\section{Sensitivity shares of a package resistance}

A package resistance budget states how much each conducting path contributes to the junction-to-ambient resistance. In a network with parallel paths, the reciprocal conductances do not simply add, so the contribution of one path needs a definition. The logarithmic sensitivity supplies one: the resulting shares are nonnegative and sum to the full resistance. The derivation below also gives bounds on the effect of a finite change of material, which are then applied to a choice between a diamond and a copper spreader under a GaN die.

\subsection{Premises and conventions}

The network has $n$ nodes with temperatures $T_1,\dots,T_n$ and one ambient at the fixed temperature $T_a$. Write $\theta_i=T_i-T_a$ and collect these rises in the column vector $\theta$. The premises are as follows.

\begin{enumerate}
\item The state is steady, and the power $P>0$ enters at one node $J$, the junction. No other node receives power.
\item The nodes and the ambient are joined by $m$ branches. Branch $b$ has a conductance $G_b>0$ that does not depend on temperature, and it carries the heat flow $q_b=G_b\,\Delta T_b$, where $\Delta T_b$ is the temperature drop along a chosen direction of the branch.
\item Every node is connected to the ambient by some path of branches.
\item The conductances can be varied independently of one another.
\end{enumerate}

Internal branches join two nodes; external branches join a node to the ambient. The junction-to-ambient resistance is
\begin{equation}
R_{JA}=\frac{T_J-T_a}{P}=\frac{\theta_J}{P}.
\label{eq:def}
\end{equation}
Temperature drops are measured in K, heat flows in W and conductances in W/K.

For each branch define a column vector $a_b$ with $n$ entries. An internal branch directed from node $i$ to node $j$ has $+1$ at $i$, $-1$ at $j$ and zeros elsewhere. An external branch directed from node $i$ to the ambient has $+1$ at $i$ and zeros elsewhere. Both cases then obey
\begin{equation}
\Delta T_b=a_b^{T}\theta ,
\label{eq:drop}
\end{equation}
because the ambient has zero rise. Reversing the direction of a branch changes the signs of $a_b$, $\Delta T_b$ and $q_b$ together.

\subsection{The network equation}

Let $e_J$ be the unit vector of the junction node. The component $i$ of $\sum_b a_b q_b$ is the net heat leaving node $i$ through its branches. In the steady state this equals the power supplied to the node:
\begin{equation}
\sum_{b=1}^{m}a_b q_b=P\,e_J .
\label{eq:balance}
\end{equation}
Insert $q_b=G_b a_b^{T}\theta$ to obtain
\begin{equation}
K\theta=P\,e_J,\qquad K=\sum_{b=1}^{m}G_b\,a_b a_b^{T}.
\label{eq:K}
\end{equation}
The matrix $K$ is symmetric, since each $a_b a_b^T$ is. For any real vector $x$,
\begin{equation}
x^{T}Kx=\sum_b G_b\,(a_b^{T}x)^2\ge 0 .
\label{eq:quadratic}
\end{equation}
If this sum vanishes, every $a_b^Tx$ vanishes because every $G_b$ is positive. The entries of $x$ are then equal across each internal branch and zero at each node with an external branch. Following a path from any node to the ambient gives zero at that node, so $x=0$. Hence $K$ is positive definite and invertible, and
\begin{equation}
\theta=P\,K^{-1}e_J,\qquad R_{JA}=e_J^{T}K^{-1}e_J .
\label{eq:R}
\end{equation}
The resistance is therefore independent of $P$.

\subsection{Derivative with respect to one conductance}

Differentiate $KK^{-1}=1$ with respect to $G_b$, holding the other conductances fixed:
\begin{equation}
\frac{\partial K}{\partial G_b}K^{-1}+K\frac{\partial K^{-1}}{\partial G_b}=0 .
\end{equation}
Equation \eqref{eq:K} gives $\partial K/\partial G_b=a_b a_b^{T}$. Multiplication by $K^{-1}$ from the left yields
\begin{equation}
\frac{\partial K^{-1}}{\partial G_b}=-K^{-1}a_b a_b^{T}K^{-1}.
\label{eq:dinv}
\end{equation}
Take the $JJ$ element:
\begin{equation}
\frac{\partial R_{JA}}{\partial G_b}
=-\left(e_J^{T}K^{-1}a_b\right)\left(a_b^{T}K^{-1}e_J\right).
\end{equation}
The second factor is $a_b^T\theta/P=\Delta T_b/P$. Since $K^{-1}$ is symmetric, the first factor is the transpose of the same number. Thus
\begin{equation}
\frac{\partial R_{JA}}{\partial G_b}=-\frac{(\Delta T_b)^2}{P^2}.
\label{eq:derivative}
\end{equation}
All temperature changes elsewhere in the network are included in this derivative, although the right-hand side contains the drop across branch $b$ alone.

Since $\partial/\partial\ln G_b=G_b\,\partial/\partial G_b$, the sensitivity share of branch $b$ is
\begin{equation}
S_b\equiv-\frac{\partial R_{JA}}{\partial\ln G_b}
=\frac{G_b(\Delta T_b)^2}{P^2}
=\frac{1}{G_b}\left(\frac{q_b}{P}\right)^2\ge 0 .
\label{eq:share}
\end{equation}
The last form weights the branch resistance $1/G_b$ by the square of the fraction of power that the branch carries. A branch carrying the full power has the share $1/G_b$. A branch carrying half the power has one quarter of its resistance as its share.

\subsection{The sum rule}

Sum \eqref{eq:share} over all internal and external branches and use \eqref{eq:quadratic} with $x=\theta$:
\begin{equation}
\sum_b S_b=\frac{1}{P^2}\sum_b G_b(\Delta T_b)^2
=\frac{\theta^{T}K\theta}{P^2}.
\end{equation}
By \eqref{eq:K}, $\theta^TK\theta=P\,\theta^Te_J=P\,\theta_J$. Hence
\begin{equation}
\boxed{\;\sum_{b=1}^{m}\left(-\frac{\partial R_{JA}}{\partial\ln G_b}\right)
=\sum_{b=1}^{m}\frac{G_b(\Delta T_b)^2}{P^2}=R_{JA}\;}
\label{eq:sumrule}
\end{equation}

A scaling argument gives the same sum. If all conductances are multiplied by $\lambda>0$, then $K$ becomes $\lambda K$ and the resistance becomes $R_{JA}/\lambda$. Differentiating with respect to $\lambda$ at $\lambda=1$ gives $\sum_bG_b\,\partial R_{JA}/\partial G_b=-R_{JA}$. The external conductances must be included in the scaling; otherwise $K$ is not multiplied by a common factor.

The powered node and the node whose temperature is read must coincide for the squares in \eqref{eq:share} to arise. For a sensor node $s$, define $R_{sJ}=\theta_s/P=e_s^TK^{-1}e_J$. Equation \eqref{eq:dinv} then gives
\begin{equation}
-\frac{\partial R_{sJ}}{\partial\ln G_b}
=G_b\left(a_b^TK^{-1}e_s\right)\left(a_b^TK^{-1}e_J\right).
\end{equation}
These terms still sum to $R_{sJ}$, since $\sum_bG_ba_ba_b^T=K$, but they can be negative. Take two nodes with conductances $g_1$ and $g_2$ to ambient and a conductance $g$ between them, with power entering at node 1. The two heat balances give
\begin{equation}
R_{21}=\frac{g}{g_1g_2+g(g_1+g_2)},\qquad
\frac{\partial R_{21}}{\partial g}=\frac{g_1g_2}{[g_1g_2+g(g_1+g_2)]^2}>0 .
\end{equation}
A better link heats the sensor node, so its term in the sensor budget is negative.

\subsection{Shares of a material and of a dimension}

One physical parameter $p$ can enter several branches. If $G_b\propto p^{\nu_b}$, the chain rule gives
\begin{equation}
-\frac{\partial R_{JA}}{\partial\ln p}=\sum_b\nu_b S_b .
\label{eq:parameter}
\end{equation}
For the conductivity $k$ of a layer represented by a set $M$ of branches, $\nu_b=1$ within $M$ and $\nu_b=0$ outside it. The material share is therefore
\begin{equation}
S_M=\sum_{b\in M}S_b,\qquad f=\frac{S_M}{R_{JA}},\qquad 0\le f\le1 .
\end{equation}
For the layer thickness, lateral branches have $\nu_b=1$ and vertical branches have $\nu_b=-1$. The thickness sensitivity is thus a difference of shares and can have either sign.

\subsection{Bounds for a finite change of material}

A replacement of copper by diamond multiplies $k$ by a finite factor. Let the conductances in $M$ become $G_b'=\lambda G_b$ with $\lambda>0$, while the others stay fixed. Quantities after the change carry a prime. The original shares bound the new resistance from both sides.

For the lower bound, set $u=K^{-1}e_J$, so that $u_J=R_{JA}$ and $a_b^Tu=\Delta T_b/P$. The Cauchy--Schwarz inequality in the inner product defined by the positive definite matrix $K'$ gives
\begin{equation}
R_{JA}^2=\left(u^TK'K'^{-1}e_J\right)^2
\le\left(u^TK'u\right)\left(e_J^TK'^{-1}e_J\right).
\end{equation}
The last factor is $R_{JA}'$. The other factor is
\begin{equation}
u^TK'u=\sum_bG_b'\frac{(\Delta T_b)^2}{P^2}
=R_{JA}(1-f+\lambda f).
\end{equation}

For the upper bound, set $\varphi_b=q_b/P$, the original flow fractions. They satisfy $\sum_b a_b\varphi_b=e_J$ by \eqref{eq:balance}. With $u'=K'^{-1}e_J$ and $d_b'=a_b^Tu'$,
\begin{equation}
R_{JA}'=e_J^Tu'=\sum_b\varphi_b d_b'
\le\left(\sum_b\frac{\varphi_b^2}{G_b'}\right)^{1/2}
\left(\sum_bG_b'd_b'^2\right)^{1/2}.
\end{equation}
The second sum equals $R_{JA}'$ by the sum rule for the changed network. Division by $\sqrt{R_{JA}'}$ and squaring give $R_{JA}'\le\sum_b\varphi_b^2/G_b'$. Since $\varphi_b^2/G_b=S_b$, the two results combine to
\begin{equation}
\frac{R_{JA}}{1-f+\lambda f}\le R_{JA}'\le
R_{JA}\left(1-f+\frac{f}{\lambda}\right).
\label{eq:bounds}
\end{equation}
The upper bound guarantees a reduction of at least $S_M(1-1/\lambda)$ when $\lambda>1$.

\subsection{Diamond or copper under a GaN die}

Consider a circular GaN die of radius 1 mm and thickness 0.1 mm, heated uniformly over its top face by 10 W. It is attached to the centre of a circular spreader of radius 5 mm and thickness 0.5 mm. The GaN conductivity is 210 W/(m\,K), the compiled lattice value at 300 K (Toher 2017), and is held constant. The model spreaders have assumed conductivities of 400 W/(m\,K) for copper and 1500 W/(m\,K) for diamond. The attach has an assumed conductance per area $h_a$ of 10⁶ W/(m$^2$\,K), and the cooled back face has an assumed coefficient $h_s$ of 2 × 10⁴ W/(m$^2$\,K). Both spreaders use the same attach, cooling and dimensions. All other surfaces are adiabatic.

The spreader is divided into a core beneath the die and a surrounding rim. Denote the die radius by $r_d$, the spreader radius by $r_o$, and the die and spreader thicknesses by $t_d$ and $t_s$. The areas are $A_d=\pi r_d^2$ and $A_r=\pi(r_o^2-r_d^2)$. Radial conduction is assigned to a cylindrical shell from $r_d$ to an assumed rim-node radius $r_m$ of 3 mm. In that shell $q=-2\pi r t_s k\,dT/dr$ is constant, and integration gives the lateral conductance $G_3$ below. The seven conductances are
\begin{equation}
\begin{aligned}
G_1&=\frac{k_{\mathrm{GaN}}A_d}{t_d}, & G_2&=h_aA_d, &
G_3&=\frac{2\pi k t_s}{\ln(r_m/r_d)},\\
G_4&=\frac{kA_d}{t_s}, & G_5&=\frac{kA_r}{t_s}, &
G_6&=h_sA_d,\qquad G_7=h_sA_r .
\end{aligned}
\end{equation}
Branches 1 and 2 lead in series from the junction to the core. There the heat divides. One path goes down through branches 4 and 6 to ambient; the other goes through branches 3, 5 and 7. The path conductances are
\begin{equation}
Y_c=\left(\frac1{G_4}+\frac1{G_6}\right)^{-1},\qquad
Y_r=\left(\frac1{G_3}+\frac1{G_5}+\frac1{G_7}\right)^{-1},
\end{equation}
and the resistance is
\begin{equation}
R_{JA}=\frac1{G_1}+\frac1{G_2}+\frac1{Y_c+Y_r}.
\label{eq:example}
\end{equation}
The flow fractions are $\varphi_1=\varphi_2=1$, $\varphi_4=\varphi_6=Y_c/(Y_c+Y_r)$ and $\varphi_3=\varphi_5=\varphi_7=Y_r/(Y_c+Y_r)$. The shares follow from $S_b=\varphi_b^2/G_b$.

\begin{center}
\begin{tabular}{lccc}
\hline
Branch & $G_b$, copper & $S_b$, copper & $S_b$, diamond\\
 & (W/K) & (K/W) & (K/W)\\
\hline
1, GaN die & 6.60 & 0.152 & 0.152\\
2, attach & 3.14 & 0.318 & 0.318\\
3, spreader, lateral & 1.14 & 0.729 & 0.209\\
4, spreader, core vertical & 2.51 & 0.00301 & 3.01 × 10⁻⁴\\
5, spreader, rim vertical & 60.3 & 0.0138 & 0.00396\\
6, core cooling & 0.0628 & 0.120 & 0.0451\\
7, rim cooling & 1.51 & 0.553 & 0.594\\
\hline
Sum $=R_{JA}$ & & 1.89 & 1.32\\
\hline
\end{tabular}
\end{center}

With copper, lateral conduction in the spreader has the largest share. The material share is $S_M=S_3+S_4+S_5$, which is 0.746 K/W, or a fraction $f$ of 0.395. With diamond, the material share falls to 0.213 K/W and rim cooling has the largest share. For the copper spreader, \eqref{eq:parameter} gives a thickness sensitivity $S_3-S_4-S_5$ of 0.712 K/W. It is positive, so a small increase in thickness lowers the resistance.

The conductivity ratio $\lambda$ is 3.75. From the copper solution alone, \eqref{eq:bounds} places the diamond resistance between 0.906 and 1.34 K/W. Direct evaluation of \eqref{eq:example} gives 1.32 K/W, compared with 1.89 K/W for copper. At the stated power the junction rise falls from 18.9 K to 13.2 K. Extrapolating the initial logarithmic slope would predict a reduction $S_M\ln\lambda$ of 0.986 K/W, whereas the calculated reduction is 0.566 K/W. The finite reduction is the integral of $S_M$ over $\ln k$, and $S_M$ changes along the way.

The plot below shows the resistance from \eqref{eq:example} and the two bounds from \eqref{eq:bounds} as the spreader conductivity rises from the copper value of 400 W/(m\,K), with the dimensions, attach and cooling held at the values above. The three curves start together at copper and then separate, and the full result stays much closer to the upper bound than to the lower one. Its slope flattens as $k$ increases, so each further increment of conductivity gains less.

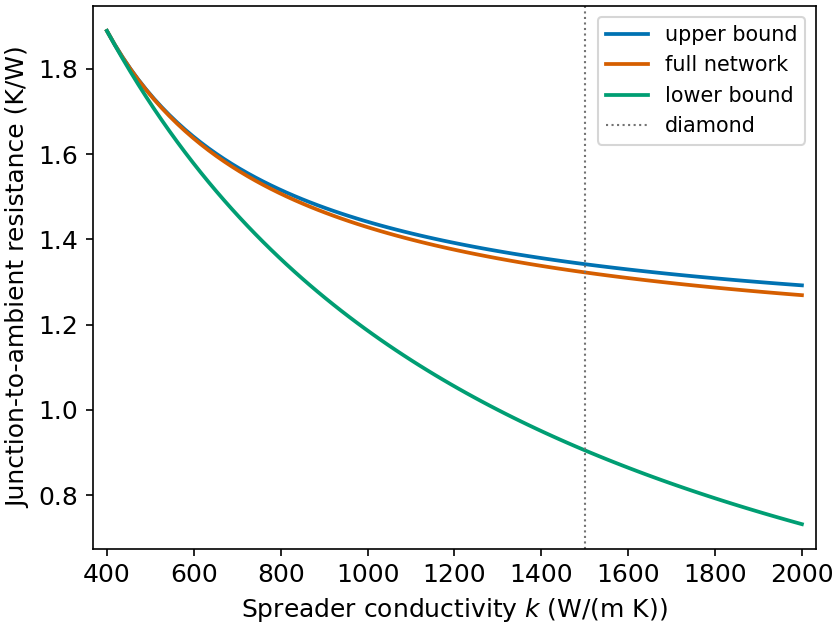

The comparison also sets a limit on the attach. Since branch 2 carries the full power, an added attach resistance per area $\delta$ on the diamond side adds $\delta/A_d$ to its $R_{JA}$. Diamond retains its advantage if
\begin{equation}
\delta<A_d\left(R_{JA}^{\mathrm{copper}}-R_{JA}^{\mathrm{diamond}}\right).
\end{equation}
The limit is 1.78 mm$^2$\,K/W, beyond the common attach value $1/h_a$ of 1 mm$^2$\,K/W. In this model diamond helps more than copper with equal attaches, and copper helps more once the added resistance of the diamond attach exceeds that limit.